# Compensation and the incomplete-ionisation factor of a unipolar drift layer

## Premises

I take an n-type drift layer that blocks a voltage $V$ and ask how its specific on-resistance changes when I drop the assumption that its donors are uncompensated. I keep the other premises throughout:

- The layer is one-dimensional and uniformly doped, with permittivity $\varepsilon$. At the voltage $V$ it is depleted just across its width $W$, and the triangular field peaks at a fixed critical field $\mathcal{E}_c$. The built-in voltage is left out.
- In depletion every donor is ionised.
- In the on-state the layer is neutral and ohmic, with equilibrium occupations at temperature $T$. The conduction electrons obey Boltzmann statistics, and holes are left out.
- There is one donor level $E_D$, lying $E_a$ below the conduction band edge $E_C$, with degeneracy factor $g$.
- Neither $E_a$ nor the electron mobility $\mu$ depends on the doping.

Let $q$ be the elementary charge and $qN$ the space charge density in depletion. Poisson's equation gives $\mathcal{E}_c=qNW/\varepsilon$, and the area under the field is $V=\mathcal{E}_cW/2$, so

$$N=\frac{\varepsilon\mathcal{E}_c^2}{2qV},\qquad W=\frac{2V}{\mathcal{E}_c}. \tag{1}$$

With an on-state electron density $n$, the resistance times area is $R=W/(q\mu n)$. Full ionisation means $n=N$ and defines the unipolar limit $R_0$:

$$R_0=\frac{4V^2}{\varepsilon\mu\mathcal{E}_c^3},\qquad r\equiv\frac{R}{R_0}=\frac{N}{n}. \tag{2}$$

Of the $N_D$ donors per volume, $N_D^+$ are ionised and $N_D^0$ are neutral, in the ratio $N_D^0/N_D^+=g\,e^{(E_F-E_D)/kT}$. I eliminate the Fermi level $E_F$ with $n=N_C\,e^{(E_F-E_C)/kT}$ and get

$$\frac{nN_D^+}{N_D^0}=n_1,\qquad n_1=\frac{N_C}{g}\,e^{-E_a/kT},\qquad N_C=2\left(\frac{m_dkT}{2\pi\hbar^2}\right)^{3/2}. \tag{3}$$

Here $m_d$ is the density-of-states mass with all valleys included.

## Where the assumption enters

Equations (1) to (3) hold with or without acceptors. The absence of acceptors enters in two places. In the blocking state it identifies the space charge with the donors, $N_D=N$. In the on-state it makes neutrality read $N_D^+=n$.

Together these turn (3) into $n^2=n_1(N-n)$. With $x=N/n_1$ this is $r^2-r-x=0$, whose positive root is

$$r_u=\frac{R_u}{R_0}=\frac{1+s}{2},\qquad s=\sqrt{1+4x}. \tag{4}$$

The index $u$ marks the uncompensated layer. Its electron density is $n_u=N/r_u=n_1(s-1)/2$.

## Dropping it

I add a uniform density $N_A$ of acceptors and take each to carry one negative charge in both states. I compare layers that block the same voltage, so (1) fixes the net doping and the donor density has to rise to $N_D=N+N_A$. The width $W$ and the reference $R_0$ are then unchanged.

On-state neutrality becomes $N_D^+=n+N_A$, which leaves $N_D^0=N-n$. Equation (3) now reads

$$n\,(n+N_A)=n_1(N-n). \tag{5}$$

The number of electrons shared between band and donors is still $N$ per volume, but there are $N_A$ more donor sites for them to occupy. I substitute $n=N/r$ and write $a=N_A/n_1$:

$$r^2-(1+a)\,r-x=0,\qquad r=\frac{1+a+\sqrt{(1+a)^2+4x}}{2}. \tag{6}$$

At $a=0$ this returns (4).

## The first correction

Differentiating the quadratic in (6) at fixed $x$ gives $(2r-1-a)\,\partial r/\partial a=r$. At $a=0$ the bracket is $2r_u-1=s$, so the slope is $r_u/s$. To first order in $N_A$, therefore,

$$R\simeq R_0\,\frac{1+\sqrt{1+4N/n_1}}{2}\,(1+\delta),\qquad \delta=\frac{a}{s}=\frac{N_A}{\sqrt{n_1^2+4Nn_1}}=\frac{N_A}{n_1+2n_u}. \tag{7}$$

The correction is positive, and the density against which I have to measure the acceptors is $n_1+2n_u$.

To bound what (7) omits, I take the second derivative of the root in (6):

$$\frac{\partial^2r}{\partial a^2}=\frac{2x}{\left[(1+a)^2+4x\right]^{3/2}}.$$

It is positive and decreases with $a$ for $a\ge0$. By Taylor's theorem the remainder $r-r_u(1+\delta)$ then lies between zero and $xa^2/s^3$. I divide by $r_u$ and use $x=r_u(r_u-1)$ and $r_u-1=(s-1)/2$, which turns the upper limit into $\delta^2(s-1)/(2s)$. This is below $\delta^2/2$, so the full relative excess $\Delta=R/R_u-1$ obeys

$$\delta\le\Delta\le\delta+\frac{\delta^2}{2}. \tag{8}$$

Within my premises, (8) holds for every $N_A\ge0$. The uncompensated formula thus has a small relative error when $\delta\ll1$, and only then.

In terms of the ratio $\kappa=N_A/N$ of acceptors to net doping, the correction is

$$\delta=\kappa\,\frac{x}{\sqrt{1+4x}}. \tag{9}$$

For $x\ll1$ this tends to $\kappa x=N_A/n_1$. For $x\gg1$ it tends to $\kappa\sqrt{x}/2$, which grows without bound. The factor multiplying $\kappa$ passes through one where $x^2=1+4x$, that is at $x=2+\sqrt5$. Beyond this point the relative rise in resistance exceeds $\kappa$.

## Size in a model of nitrogen-doped 4H-SiC at 150 K

I set $T$ = 150 K and $V$ = 1200 V, and represent the nitrogen by one effective level. All material parameters below are assumed round values, so the results belong to this model layer:

- donor depth $E_a$ = 100 meV and degeneracy factor $g$ = 2;
- density-of-states mass $m_d$ equal to 0.8 free-electron masses;
- relative permittivity 10 and critical field $\mathcal{E}_c$ = 2.5 × 10⁶ V/cm;
- acceptor density $N_A$ = 10¹⁵ cm$^{-3}$.

Equation (1) gives $N$ = 1.44 × 10¹⁶ cm$^{-3}$. Equation (3) gives $N_C$ = 6.35 × 10¹⁸ cm$^{-3}$ and $n_1$ = 1.39 × 10¹⁵ cm$^{-3}$, so $x$ = 10.4. Without acceptors the resistance is $R_u/R_0$ = 3.76 and the electron density is $n_u$ = 3.83 × 10¹⁵ cm$^{-3}$. The ratio $n_u/N_C$ = 6.0 × 10⁻⁴ meets the Boltzmann condition $n\ll N_C$, and acceptors lower $n$ further.

The scale in (7) is $n_1+2n_u$ = 9.04 × 10¹⁵ cm$^{-3}$, which makes the first correction **$\delta$ = 11.1 %**. It exceeds $\kappa$ = 6.95 % by a factor of 1.59, because $x$ lies above $2+\sqrt5$. The full root (6) gives $R/R_0$ = 4.20, or $\Delta$ = 11.6 %, below the upper bound of 11.7 % from (8).

For a range of assumed acceptor densities at the same net doping I find:

| $N_A$ (cm$^{-3}$) | $\delta$ (%) | $\Delta$ (%) | $\delta+\delta^2/2$ (%) | $R/R_0$ |
|---|---|---|---|---|
| 10¹⁴ | 1.11 | 1.11 | 1.11 | 3.80 |
| 10¹⁵ | 11.1 | 11.6 | 11.7 | 4.20 |
| 3 × 10¹⁵ | 33.2 | 37.5 | 38.7 | 5.17 |
| 10¹⁶ | 111 | 148 | 172 | 9.33 |

In the last row $\delta$ exceeds one, and the resistance is more than twice the uncompensated value.

Since $n_1$ depends exponentially on the donor depth, I also vary the assumed $E_a$, with $N_A$ held at 10¹⁵ cm$^{-3}$:

| $E_a$ (meV) | $x$ | $R_u/R_0$ | $\delta$ (%) | $\Delta$ (%) |
|---|---|---|---|---|
| 60 | 0.470 | 1.35 | 1.93 | 1.93 |
| 80 | 2.21 | 2.07 | 4.90 | 4.98 |
| 100 | 10.4 | 3.76 | 11.1 | 11.6 |
| 120 | 48.8 | 7.50 | 24.2 | 26.8 |

The correction changes by more than a factor of ten across this range. It stays below $\kappa$ for the two shallower levels and exceeds $\kappa$ for the two deeper ones.

## How far the uncompensated formula reaches

On cooling at fixed $N$ and $N_A$, $n_1$ falls towards zero and $\delta$ rises monotonically. In that limit (4) tends to $\sqrt{N/n_1}$, whereas (6) tends to $N_A/n_1$. Any nonzero acceptor density therefore changes the exponential factor of $R/R_0$ from $e^{E_a/2kT}$ to $e^{E_a/kT}$ at low enough temperature.

I mark the changeover by $\delta=1$, which by (7) occurs at

$$n_1=\sqrt{4N^2+N_A^2}-2N. \tag{10}$$

For $E_a$ = 100 meV and $N_A$ = 10¹⁵ cm$^{-3}$, with the other parameters fixed and $N_C\propto T^{3/2}$, this condition is met at 101 K.

The resistances with and without acceptors nearly coincide in the warm layer and separate on cooling, the compensated one rising much more steeply below the changeover. The plot shows $R/R_0$ from (4), (6) and (7) against temperature, at fixed $N$ = 1.44 × 10¹⁶ cm$^{-3}$, $N_A$ = 10¹⁵ cm$^{-3}$ and $E_a$ = 100 meV. The first-order result (7) follows the full root while $\delta$ is small and falls increasingly short of it on the cold side of the line $\delta=1$.

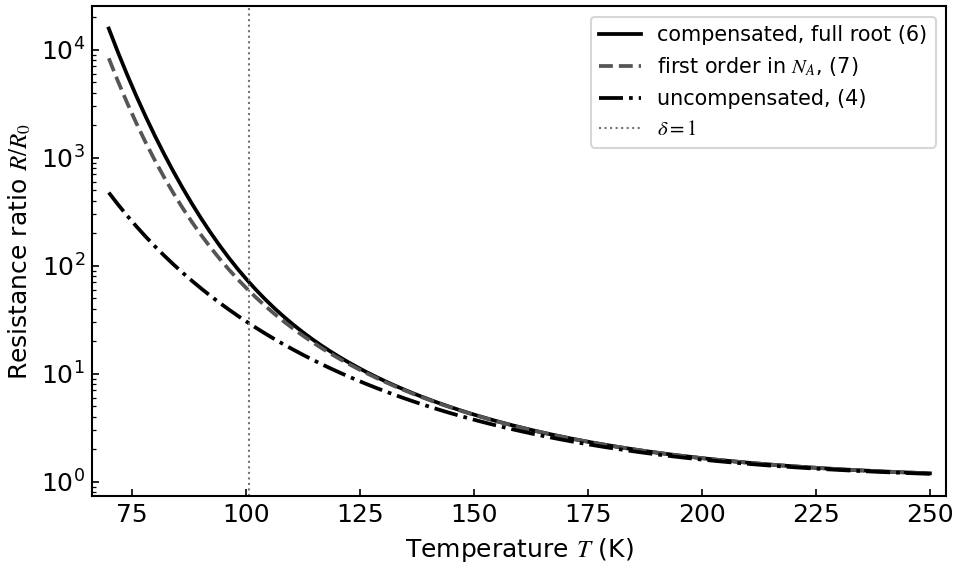

At a given temperature I can instead ask how many acceptors a chosen excess $\Delta$ allows. The quadratic in (6) gives $a=r-1-x/r$, and inserting $r=(1+\Delta)r_u$ yields

$$N_A=n_1\,\Delta\left(r_u+\frac{r_u-1}{1+\Delta}\right). \tag{11}$$

For the model layer with $E_a$ = 100 meV at 150 K, the resistance stays within 5 % of the uncompensated result (4) as long as $N_A$ is below 4.43 × 10¹⁴ cm$^{-3}$, which is 3.08 % of the net doping.